# How many terms does a line wing deserve?

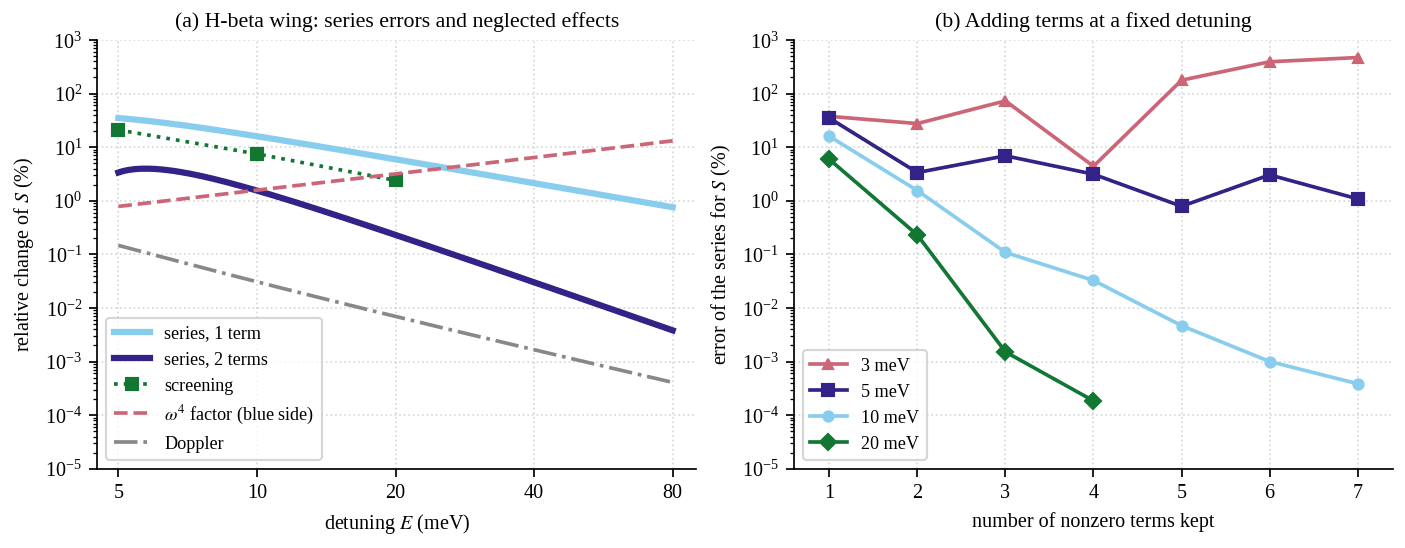

The wing of hydrogen's H-beta line is modelled here with static, independent ions that shift the levels linearly ($10^{22}\,\mathrm{m^{-3}}$, $10^4$ K). Its intensity $S$ at detuning $E$ has a series that begins with $E^{-5/2}$ and $E^{-4}$.

## Spend effort on the largest error

Start at 10 meV in panel (a). One term leaves an error of about 16%, twice the effect of screening, so the second term is worth having. It brings the error down to the dark blue curve, well below the green square. Now follow the 10 meV circles in panel (b) to the seventh term and compare that error with the same green square: the neglected screening is more than four orders of magnitude larger. Those five extra terms refine the mathematics, not the prediction.

Farther out, the priority changes. Screening fades, while the $\omega^4$ emission factor grows. Find where its dashed line crosses the light blue curve: to the right, this factor matters more than the second term. Doppler broadening can be dropped throughout the plotted range.

This ranking omits electron collisions and the ion field's nonuniformity. For protons, the latter invalidates the linear-shift picture beyond roughly 27 meV.